Fowler yield of an internal-photoemission detector

A silver film on n-type silicon absorbs light at 1310 nm and sends some of its excited electrons over a Schottky barrier of φ = 0.75 eV. The internal yield η is the number of electrons emitted into the silicon per photon absorbed in the metal. For a free-electron emitter with Fermi energy E_F, this guide derives in two ways

η ≃ (hν − φ)² / [8 (E_F + φ) hν], for 0 < hν − φ ≪ E_F + φ.

If φ ≪ E_F holds as well, the bracket E_F + φ may be replaced by E_F, and the law becomes (hν − φ)² / (8 E_F hν).

At each stop marked "Predict", cover the lines below it and write down your answer first.

1. The model and its conventions

Energies are counted from the bottom of the metal's conduction band. The barrier height φ is counted from the Fermi level, so the barrier top lies at E_F + φ. The z axis points from the metal into the silicon. Three abbreviations keep the algebra short:

B = E_F + φ, the energy of the barrier top,
S = E_F + hν, the highest energy an excited electron can have,
Δ = hν − φ = S − B, the excess of the photon energy over the barrier.

The premises are these.

(a) The electrons are free, with mass m and energy E = p²/(2m). At zero temperature they fill all states up to E_F, and hν < E_F.

(b) Each absorbed photon lifts one electron by hν. The energy E of the excited electron is spread evenly between E_F and S, with probability dE/(hν) for an interval dE.

(c) The directions of the excited electrons are isotropic.

(d) The emitter is a half-space, which is the thick limit. Electrons do not scatter, so every electron moving towards the silicon reaches the interface, whatever its starting depth. Every electron moving away is lost.

(e) The interface is flat and conserves the momentum parallel to it, and the mass is m on both sides. An electron crosses with certainty if p_z > 0 and p_z²/(2m) > B. Otherwise it does not cross.

Predict: an electron has total energy E slightly above B. Is that enough for it to escape?

It is not. Condition (e) concerns the part of the energy that belongs to motion along z. An electron with E > B that travels at a large angle to z has too little of it.

2. First route: escape cone and energy integral

Step 1. The cone at one energy.

Let θ be the angle between the momentum and the z axis. Then p_z = p cos θ, and p_z²/(2m) = E cos²θ. The escape condition becomes

cos θ > √(B/E).

For E < B no angle satisfies it. For E > B the allowed directions fill a cone around the z axis with half-angle θ_c, where cos θ_c = √(B/E).

Predict: which fraction of all excited electrons at energy E lies in this cone? Decide whether to divide by the solid angle of a hemisphere or of a full sphere.

The yield counts every absorbed photon, including those whose electron moves away from the silicon. The divisor is therefore the full sphere, 4π:

P(E) = (1/4π) ∫ 2π sin θ dθ, from 0 to θ_c
     = ½ (1 − cos θ_c)
     = ½ [1 − √(B/E)].

Step 2. The sum over energies.

By premise (b), the energies carry the even weight 1/(hν). Energies from E_F to B contribute nothing, so

η = (1/hν) ∫ ½ [1 − √(B/E)] dE, from B to S.

An antiderivative of 1 − √(B/E) is E − 2√(BE). Its value at S is S − 2√(BS), and its value at B is −B. The difference is S − 2√(BS) + B, which is a perfect square. Hence

η = (√S − √B)² / (2hν).   (1)

No approximation beyond the premises has entered equation (1).

Predict: how does (1) depend on Δ when Δ is small? Guess the power before you expand.

Step 3. The threshold law.

Multiply and divide √S − √B by √S + √B:

√S − √B = (S − B)/(√S + √B) = Δ/(√S + √B).

Equation (1) then reads

η = Δ² / [2hν (√S + √B)²].   (2)

As Δ/B tends to zero, √S tends to √B in ratio, and (√S + √B)² tends to 4B. This gives

η ≃ Δ² / (8B hν) = (hν − φ)² / [8 (E_F + φ) hν].   (3)

The power is two, and the integral shows where both factors come from. The range of useful energies has width Δ. Within that range the escape fraction grows from zero, with P(E) ≃ (E − B)/(4B). The integral of this linear rise over the width Δ is Δ²/(8B).

Step 4. The error of the threshold law.

Divide (2) by (3):

η / η_threshold = 4B/(√S + √B)² = 4/[1 + √(1 + x)]², with x = Δ/B.

Predict: does the threshold law give too much or too little?

For x > 0 the denominator exceeds 4, so the ratio is below one and the threshold law gives too much. To first order in x the ratio is 1 − x/2. The small parameter of the expansion is thus Δ/(E_F + φ).

3. Second route: a spherical cap in momentum space

This route uses neither an escape angle nor an integral over energy. It treats the excited electrons as a cloud of points in momentum space and measures the piece of the cloud that escapes.

Step 1. The density of the cloud.

Let f(p) be the probability per unit volume of momentum space. By isotropy it depends on the length p alone. A shell between p and p + dp has volume 4πp² dp. It holds the electrons with energies in dE = p dp/m, whose probability is p dp/(m hν). Equating the two expressions,

4πp² f(p) dp = p dp/(m hν), so f(p) = 1/(4π m hν p).   (4)

The cloud lies between the spheres of radius √(2mE_F) and p_S = √(2mS).

Predict: condition (e) reads p_z > p_B with p_B = √(2mB). What shape does it cut from the cloud?

Step 2. The shape and its volume.

The condition p_z > p_B selects the points above a plane. Together with p < p_S it selects a spherical cap of height

d = p_S − p_B.

Each point in the cap has p > p_B, which exceeds √(2mE_F). The inner sphere therefore removes nothing from the cap.

Slice the cap at fixed p_z. Each slice is a disc of area π(p_S² − p_z²), and the volume is

V = π ∫ (p_S² − p_z²) dp_z, from p_B to p_S
  = π d² (p_S − d/3).   (5)

Step 3. Bounds in place of an integral.

The yield is the integral of f over the cap. The density (4) falls with p, and in the cap p runs from p_B to p_S.

Predict: how can you enclose η between two values without doing the integral?

Take the smallest density for the whole cap, then the largest:

V f(p_S) < η < V f(p_B).

Insert (4) and (5). On the right, use p_S = p_B + d:

[d²/(4m hν)] [1 − d/(3p_S)] < η < [d²/(4m hν)] [1 + 2d/(3p_B)].   (6)

As d/p_B tends to zero, both correction brackets tend to one. The yield is squeezed onto

η ≃ d²/(4m hν).   (7)

Step 4. From momentum back to energy.

The excess energy is

Δ = (p_S² − p_B²)/(2m) = d (p_S + p_B)/(2m).

Near threshold p_S + p_B tends to 2p_B in ratio, so d ≃ mΔ/p_B. Put this into (7) and use p_B² = 2mB:

η ≃ m Δ²/(4p_B² hν) = Δ²/(8B hν).

This is equation (3) again.

Predict: where does the square come from in this picture?

It comes from the cap. Near threshold its volume is close to πd²p_S: the height supplies one factor d, and the area of the base, π(p_S² − p_B²) = πd(p_S + p_B), supplies the other.

4. What each route assumes

Both routes rest on premises (a) to (e). They use them differently.

The first route needs the escape fraction P(E) at each energy between B and S, and hence isotropy at each of these energies. It also needs the even energy weight over that range. In return it gives the closed form (1), which holds for every Δ > 0 allowed by the premises. The condition Δ ≪ B enters at the last step, when (2) is reduced to (3).

The second route needs the density of the cloud inside the cap. Isotropy and the even energy weight serve to fix that density through (4). A rearrangement of the electrons outside the cap leaves η unchanged, provided that the density inside stays the same. The bounds (6) use the fact that f falls with p. The condition d ≪ p_B enters when the bounds are drawn together.

Neither route needs φ ≪ E_F to reach (3). That condition serves one purpose: it turns E_F + φ into E_F.

Predict: by which factor does the yield change if E_F is written in place of E_F + φ?

The factor is (E_F + φ)/E_F = 1 + φ/E_F. It does not tend to one as hν approaches φ, so a small excess energy alone does not justify the replacement.

5. Numbers for the silver-silicon setting

The Fermi energy of the model emitter is assumed to be 5.5 eV. The yields below are therefore results of the model.

The photon energy at 1310 nm is hν = hc/λ = 0.946 eV. It exceeds the barrier of 0.75 eV and lies below the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021). One photon thus supplies enough energy for the barrier, but less than the gap.

Predict: is the escape cone at the highest energy S wide or narrow?

Excess energy: Δ = 0.196 eV
Barrier top: B = 6.25 eV
Cone half-angle at energy S: 10.1 degrees
Yield from the closed form (1): η = 8.03 × 10⁻⁴
Yield from the threshold law (3): η = 8.15 × 10⁻⁴
Bounds from (6): 7.988 × 10⁻⁴ and 8.113 × 10⁻⁴
Yield with E_F in place of E_F + φ: η = 9.27 × 10⁻⁴

The threshold law lies 1.6 percent above the closed form. Writing E_F in place of E_F + φ raises the threshold value by a further 13.6 percent. In this setting the second replacement costs more than the first.

Do both errors vanish as the photon energy approaches the barrier? The plot shows the threshold yield divided by the closed form (1), once with E_F + φ and once with E_F in its place, for φ = 0.75 eV and E_F = 5.5 eV. As hν falls to φ, the first ratio tends to one, but the second tends to 1.14.

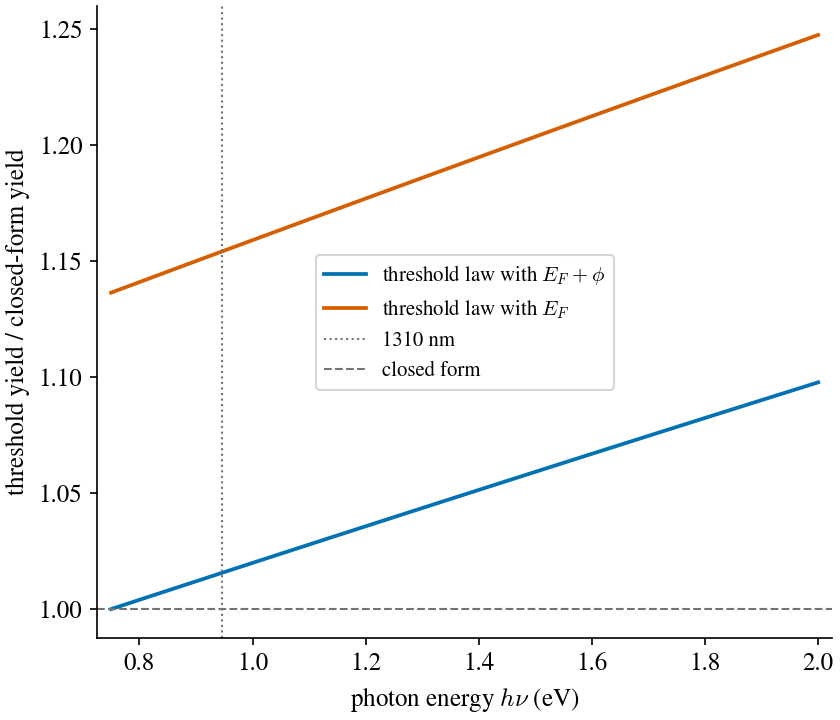

If every emitted electron is collected and counted once, the photocurrent per absorbed optical power is qη/(hν), with q the elementary charge. The closed form gives 0.848 mA/W.

The even energy weight can be tested within the model. Replace it by a weight proportional to √(E − hν) · √E, the product of the free-electron densities of initial and final states, normalised to one electron per photon.

Predict: does the yield rise or fall?

The new weight grows with E, so it moves electrons towards the top of the energy range, where the escape fraction is largest. The yield rises by a factor of 1.075.

6. Reading the barrier from two wavelengths

Multiply (3) by hν and take the square root:

√(hν η) ≃ (hν − φ)/√(8B).

Near threshold, a plot of √(hν η) against hν is a straight line that meets the axis at φ. The closed form (1) gives the full curve:

√(hν η) = (√(E_F + hν) − √B)/√2.

Predict: you draw a straight line through two points of this curve, both above threshold. Does it meet the axis above φ, below φ or at φ?

The curve is concave, because the square root is. To the left of both points the line lies above the curve. At hν = φ the curve is zero, so the line is still positive there. Since the line rises with hν, it crosses zero below φ.

Take the model yields at 1550 nm and 1310 nm. The line through these two points meets the axis at 0.7496 eV, which is 0.39 meV below the barrier put into the model.